# Thermal expansion of a tin grain: any direction and the orientation average

A grain that lengthens at one rate along its $c$ axis and at another rate across it has an expansion coefficient that depends on direction. The first derivation below finds this dependence and its average from a tensor and an integral over directions. The second finds them from lattice distances and the volume of a ball. At each **Predict**, write down an answer before reading on.

## Model and conventions

The tin grain is represented by a model crystal with three premises.

1. It is a homogeneous single crystal, free of stress and at a uniform temperature $T$.
2. It is tetragonal at the temperatures considered: it has a fourfold rotation axis, the $c$ axis, and a cell with perpendicular edges of lengths $a$, $a$ and $c$.
3. Its dimensions are smooth functions of $T$, and a change of temperature deforms every part alike.

Take $z$ along the $c$ axis, and $x$ and $y$ along the other two cell edges. A direction is the unit vector

$$\mathbf n=(\sin\theta\cos\phi,\ \sin\theta\sin\phi,\ \cos\theta),$$

where $\theta$ is the angle to the $c$ axis and $\phi$ is the azimuth about it. Both angles are measured at a reference temperature $T_0$.

A *material line* is a straight segment whose end points move with the crystal. If it lies along $\mathbf n$ at $T_0$ and has length $L(T)$, its linear expansion coefficient is

$$\alpha(\mathbf n)=\frac1L\frac{dL}{dT}\bigg|_{T_0}.\tag{1}$$

Write $\alpha_a$ for the value along $x$ and $\alpha_c$ for the value along $z$.

*Random directions* means that equal solid angles have equal probability. The average of a function $f$ of direction is then

$$\langle f\rangle=\frac1{4\pi}\oint f\,d\Omega,\qquad d\Omega=\sin\theta\,d\theta\,d\phi.\tag{2}$$

**Predict.** Could the coefficient have the form $\alpha_a+(\alpha_c-\alpha_a)\cos\theta$, which gives the right values along $x$ and $z$?

**Answer.** Not if $\alpha_c\ne\alpha_a$. A segment has the same length seen from either end, so $\alpha(-\mathbf n)=\alpha(\mathbf n)$. Reversing $\mathbf n$ changes the sign of $\cos\theta$, and the proposed form fails this requirement.

## Derivation A: tensor, symmetry and integration

### A1. From displacement to length

A homogeneous deformation is a linear map of the vectors that join material points. For a small temperature change $\Delta T=T-T_0$, a vector $\mathbf r_0$ becomes

$$\mathbf r=(\mathsf I+\Delta T\,\mathsf B)\,\mathbf r_0+O(\Delta T^2),$$

where $\mathsf I$ is the unit matrix and $\mathsf B$ is a matrix independent of position. Split $\mathsf B$ into a symmetric part $\mathsf A=(\mathsf B+\mathsf B^{\mathsf T})/2$ and an antisymmetric part $\mathsf W=(\mathsf B-\mathsf B^{\mathsf T})/2$.

**Predict.** Which part changes the length of a line to first order in $\Delta T$?

**Answer.** The symmetric part. With $\mathbf r_0=L_0\mathbf n$, the squared length is

$$L^2=L_0^2\left[1+2\,\Delta T\;\mathbf n^{\mathsf T}\mathsf B\,\mathbf n+O(\Delta T^2)\right].$$

The number $\mathbf n^{\mathsf T}\mathsf W\mathbf n$ equals its own transpose, which is $-\mathbf n^{\mathsf T}\mathsf W\mathbf n$, so it is zero. Differentiating $L^2$ at $T_0$ and dividing by $2L_0^2$ gives, by Eq. (1),

$$\alpha(\mathbf n)=\mathbf n^{\mathsf T}\mathsf A\,\mathbf n.\tag{3}$$

The matrix $\mathsf A$ is the thermal expansion tensor. Being symmetric, it has six components to be determined.

### A2. Imposing the fourfold axis

Neumann's principle states that a property tensor of a crystal is unchanged by the operations of the crystal's point group. A quarter turn about $z$ is such an operation, with matrix

$$\mathsf R=\begin{pmatrix}0&-1&0\\1&0&0\\0&0&1\end{pmatrix}.$$

**Predict.** How many independent components survive the condition $\mathsf R\mathsf A\mathsf R^{\mathsf T}=\mathsf A$?

**Answer.** Two. Multiplying out gives

$$\mathsf R\mathsf A\mathsf R^{\mathsf T}=\begin{pmatrix}A_{22}&-A_{12}&-A_{23}\\-A_{12}&A_{11}&A_{13}\\-A_{23}&A_{13}&A_{33}\end{pmatrix}.$$

Compare this with $\mathsf A$ entry by entry. The diagonal requires $A_{11}=A_{22}$. The condition $A_{12}=-A_{12}$ gives $A_{12}=0$. The last column requires both $A_{13}=-A_{23}$ and $A_{23}=A_{13}$, so these two components vanish. By Eq. (3), $A_{11}$ is the coefficient along $x$ and $A_{33}$ is the coefficient along $z$. Hence

$$\mathsf A=\operatorname{diag}(\alpha_a,\ \alpha_a,\ \alpha_c).$$

### A3. Projecting onto a direction

**Predict.** The cell has a square base. Does the coefficient along a diagonal of that square differ from the coefficient along its edge?

**Answer.** It does not. Inserting the diagonal tensor into Eq. (3) gives

$$\alpha(\mathbf n)=\alpha_a\sin^2\theta\,(\cos^2\phi+\sin^2\phi)+\alpha_c\cos^2\theta,$$

and the azimuth drops out. With $\sin^2\theta=1-\cos^2\theta$,

$$\boxed{\alpha(\theta)=\alpha_a+(\alpha_c-\alpha_a)\cos^2\theta.}\tag{4}$$

Since $\cos^2\theta$ lies between 0 and 1, the coefficient in every direction lies between $\alpha_a$ and $\alpha_c$.

### A4. Integrating over the sphere

**Predict.** Is the average of $\cos^2\theta$ over random directions equal to $1/2$?

**Answer.** No. The value $1/2$ results from giving equal weight to equal intervals of $\theta$. Equation (2) weights each interval by $\sin\theta$, because a band near the equator of the unit sphere has more area than a band of the same width near a pole. Integrate over $\phi$ and substitute $u=\cos\theta$:

$$\langle\cos^2\theta\rangle=\frac12\int_0^\pi\cos^2\theta\,\sin\theta\,d\theta=\frac12\int_{-1}^{1}u^2\,du=\frac13.$$

The average of Eq. (4) is therefore $\alpha_a+(\alpha_c-\alpha_a)/3$, or

$$\boxed{\langle\alpha\rangle=\frac{2\alpha_a+\alpha_c}{3}.}\tag{5}$$

## Derivation B: lattice distances and a volume balance

This route starts again from the model and uses no result of Derivation A.

### B1. Counting cell edges

Suppose that the grain neither gains nor loses cells, so that its material points move with the lattice. A material line then spans $p$ cell edges along $x$, $q$ along $y$ and $s$ along $z$. These numbers need not be integers, and they do not change with temperature. The edges stay perpendicular, so the theorem of Pythagoras gives, at each $T$,

$$L^2=(p^2+q^2)\,a^2+s^2c^2.\tag{6}$$

A line along $x$ has a length proportional to $a$, and a line along $z$ has a length proportional to $c$. Equation (1) thus identifies

$$\alpha_a=\frac1a\frac{da}{dT},\qquad \alpha_c=\frac1c\frac{dc}{dT},$$

with the derivatives taken at $T_0$.

### B2. Differentiating the distance

**Predict.** The coefficient of an oblique line will be a weighted mean of $\alpha_a$ and $\alpha_c$. What sets the weights?

**Answer.** The shares of the two terms of Eq. (6) in the squared length. Differentiation at $T_0$ gives

$$2L\frac{dL}{dT}=2(p^2+q^2)\,a^2\alpha_a+2s^2c^2\alpha_c,$$

and division by $2L^2$ gives

$$\frac1L\frac{dL}{dT}=\frac{(p^2+q^2)\,a^2}{L^2}\,\alpha_a+\frac{s^2c^2}{L^2}\,\alpha_c.$$

The line is the hypotenuse of a right triangle with one leg of length $|s|c$ along the $c$ axis and one of length $a\sqrt{p^2+q^2}$ across it. The two weights are therefore $\sin^2\theta$ and $\cos^2\theta$, and

$$\alpha(\theta)=\alpha_a\sin^2\theta+\alpha_c\cos^2\theta=\alpha_a+(\alpha_c-\alpha_a)\cos^2\theta.$$

This is Eq. (4).

### B3. Finding one volume change in two ways

Mark out a ball of radius $r_0$ in the crystal at $T_0$, and let its surface move with the material. It contains a fixed number $N$ of cells, so its volume is $V=Na^2c$. The logarithmic derivative is

$$\frac1V\frac{dV}{dT}=2\alpha_a+\alpha_c.\tag{7}$$

**Predict.** Each radius of the ball is a material line with its own coefficient. How is the growth of the volume related to the average of these coefficients?

**Answer.** The fractional growth rate is three times the average. By the Reynolds transport theorem, with temperature in the role of time, an enclosed volume changes at a rate equal to the surface integral of the outward normal velocity of its boundary.

At $T_0$ the boundary is a sphere, so its normal at the point $\mathbf r=r_0\mathbf n$ is $\mathbf n$ itself. The normal velocity there is the rate at which that radius lengthens:

$$\mathbf n\cdot\frac{d\mathbf r}{dT}=\frac{d|\mathbf r|}{dT}=r_0\,\alpha(\mathbf n).$$

Motion along the surface contributes nothing to this component. The element of area is $r_0^2\,d\Omega$, so

$$\frac{dV}{dT}=r_0^3\oint\alpha(\mathbf n)\,d\Omega=4\pi r_0^3\,\langle\alpha\rangle.$$

Dividing by $V=4\pi r_0^3/3$ gives

$$\frac1V\frac{dV}{dT}=3\langle\alpha\rangle.\tag{8}$$

Equations (7) and (8) describe the same volume. Equating them gives $\langle\alpha\rangle=(2\alpha_a+\alpha_c)/3$, which is Eq. (5), obtained without the angular law of Eq. (4).

## A model grain on a copper pad

Take $T_0$ = 293 K and assume the round model values $\alpha_a$ = 15 ppm/K and $\alpha_c$ = 30 ppm/K, where ppm means parts per million. The numerical results that follow belong to this model grain. Equation (4) gives:

| $\theta$ | $\cos^2\theta$ | $\alpha(\theta)$ in ppm/K |
|---|---|---|
| $0$ | $1$ | 30.00 |
| $\pi/6$ | $3/4$ | 26.25 |
| $\pi/4$ | $1/2$ | 22.50 |
| $\pi/3$ | $1/4$ | 18.75 |
| $\pi/2$ | $0$ | 15.00 |

The orientation average is 20 ppm/K. A line has this coefficient when $\cos^2\theta=1/3$, that is, at 54.7° to the $c$ axis.

For the pad, take the compiled value $\alpha_{\mathrm{Cu}}$ = 16.5 ppm/K for face-centred cubic copper at 293 K (Kaye and Laby). Step A2 applied about two cube axes makes all three diagonal components equal, so this value holds in every direction of the pad.

Define the mismatch along a direction in the pad plane as the difference between the strains that grain and pad would take if each were free. To first order in $\Delta T$ it is

$$\varepsilon=(\alpha-\alpha_{\mathrm{Cu}})\,\Delta T.$$

**Predict.** The $c$ axis is normal to the pad. Which coefficient enters the mismatch: $\alpha_a$, $\alpha_c$ or $\langle\alpha\rangle$?

**Answer.** Every direction in the pad plane has $\theta=\pi/2$, so it is $\alpha_a$. For heating by 100 K the mismatch is −0.0150 % in all these directions, the negative sign meaning that the model grain expands less than the copper. The coefficient $\alpha_c$ governs the height: a free grain of height $H$ = 50 µm grows by $\alpha_cH\Delta T$ = 150 nm.

**Predict.** Can tilting the $c$ axis lower the largest magnitude of the mismatch in the pad plane?

**Answer.** It cannot. In axes fixed to the pad, with the third along its normal, write the tilted $c$ axis as $(\sin\beta,0,\cos\beta)$ and a direction in the plane as $(\cos\psi,\sin\psi,0)$. Their scalar product is $\cos\theta=\sin\beta\cos\psi$, so Eq. (4) becomes

$$\alpha=\alpha_a+(\alpha_c-\alpha_a)\sin^2\beta\,\cos^2\psi.\tag{9}$$

The direction $\psi=\pi/2$ keeps the coefficient $\alpha_a$ at every tilt $\beta$. The mismatch of the untilted grain is therefore still present along that direction, and the largest magnitude cannot fall below it. With the $c$ axis lying in the pad plane, the mismatch along that axis is 0.135 %, which is 9.0 times the magnitude for the upright model grain.

The mismatch $\varepsilon$ that follows from Eq. (9) is plotted against the direction $\psi$ in the pad plane for five tilts $\beta$ of the model grain, heated by 100 K on copper. Tilting raises the curve most at $\psi=0$, where the mismatch changes sign and reaches 0.135 % when the $c$ axis lies in the plane. All the curves meet at $\psi$ = 90°, where the mismatch keeps the upright grain's value of −0.0150 %.

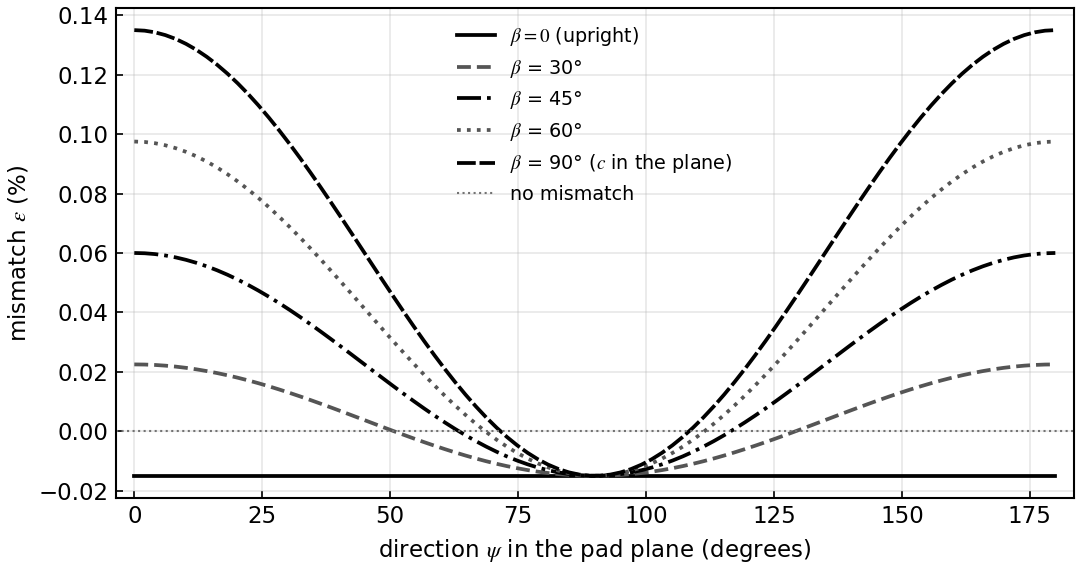

## What each route assumes

### Premises that both share

Both routes use a homogeneous crystal at uniform temperature and zero stress, with dimensions that vary smoothly with $T$. Both define the coefficient as a derivative at $T_0$, with $\theta$ measured at that temperature. Neither requires $\alpha_a$ and $\alpha_c$ to be constant, since the argument can be repeated at another $T_0$.

The premise of zero stress applies to each orientation separately. Equation (5) is thus the mean over directions in one free grain or, equivalently, the mean along one fixed direction over randomly oriented free grains.

### Premises of Derivation A

Derivation A treats the grain as a continuum and takes its symmetry from Neumann's principle. It uses neither the cell dimensions nor a fixed number of cells. Its average rests on Eq. (4) and on the weight in Eq. (2).

**Predict.** Would a threefold or sixfold axis give the same result?

**Answer.** Yes. Under a rotation by $\gamma$ about $z$, the pair $(A_{13},A_{23})$ turns through $\gamma$, and the pair $\big((A_{11}-A_{22})/2,\ A_{12}\big)$ turns through $2\gamma$. A plane vector that is unchanged by a rotation must vanish unless that rotation is a whole number of turns. For $\gamma=2\pi/3$ or $\pi/3$, both pairs vanish, and steps A3 and A4 follow as before.

### Premises of Derivation B

Derivation B needs no tensor transformation law. It assumes that the cell keeps its right angles and two equal edges, and that the material follows a lattice with a fixed number of cells. Its average rests on the transport theorem and on the spherical shape of the marked region, which gives equal areas to equal solid angles. The argument for Eq. (8) uses no symmetry of the crystal, so that equation holds for any homogeneous expansion.

Because Eq. (6) holds at each temperature, this route also covers a finite change. Let $e_a$ and $e_c$ be the fractional changes of $a$ and $c$ from their values at $T_0$, and put $\bar e=e_a\sin^2\theta+e_c\cos^2\theta$. Then

$$\frac{L^2}{L_0^2}=(1+e_a)^2\sin^2\theta+(1+e_c)^2\cos^2\theta=(1+\bar e)^2+(e_c-e_a)^2\sin^2\theta\cos^2\theta.$$

The strain of the line thus exceeds $\bar e$ by a term of second order in $e_c-e_a$. If the model's edges are assumed to grow linearly with $T$, heating by 100 K gives $\bar e$ = 0.00225 at $\theta=\pi/4$, and the excess is 2.8 × 10⁻⁷.

### The premise of randomness

**Predict.** Must the orientations be random for the mean to equal $(2\alpha_a+\alpha_c)/3$?

**Answer.** No. For any distribution of free grains, Eq. (4) gives the mean $\alpha_a+(\alpha_c-\alpha_a)\,\overline{\cos^2\theta}$, where the bar denotes the average over that distribution. For $\alpha_c\ne\alpha_a$, this equals Eq. (5) if and only if $\overline{\cos^2\theta}=1/3$.

Three equal groups of grains with mutually perpendicular $c$ axes meet this condition along any line, because the squares of the line's three direction cosines add to 1. Grains whose $c$ axes are all normal to the pad have $\overline{\cos^2\theta}=1$ along the normal and $0$ in the plane, so their mean coefficients are $\alpha_c$ along the normal and $\alpha_a$ in the plane.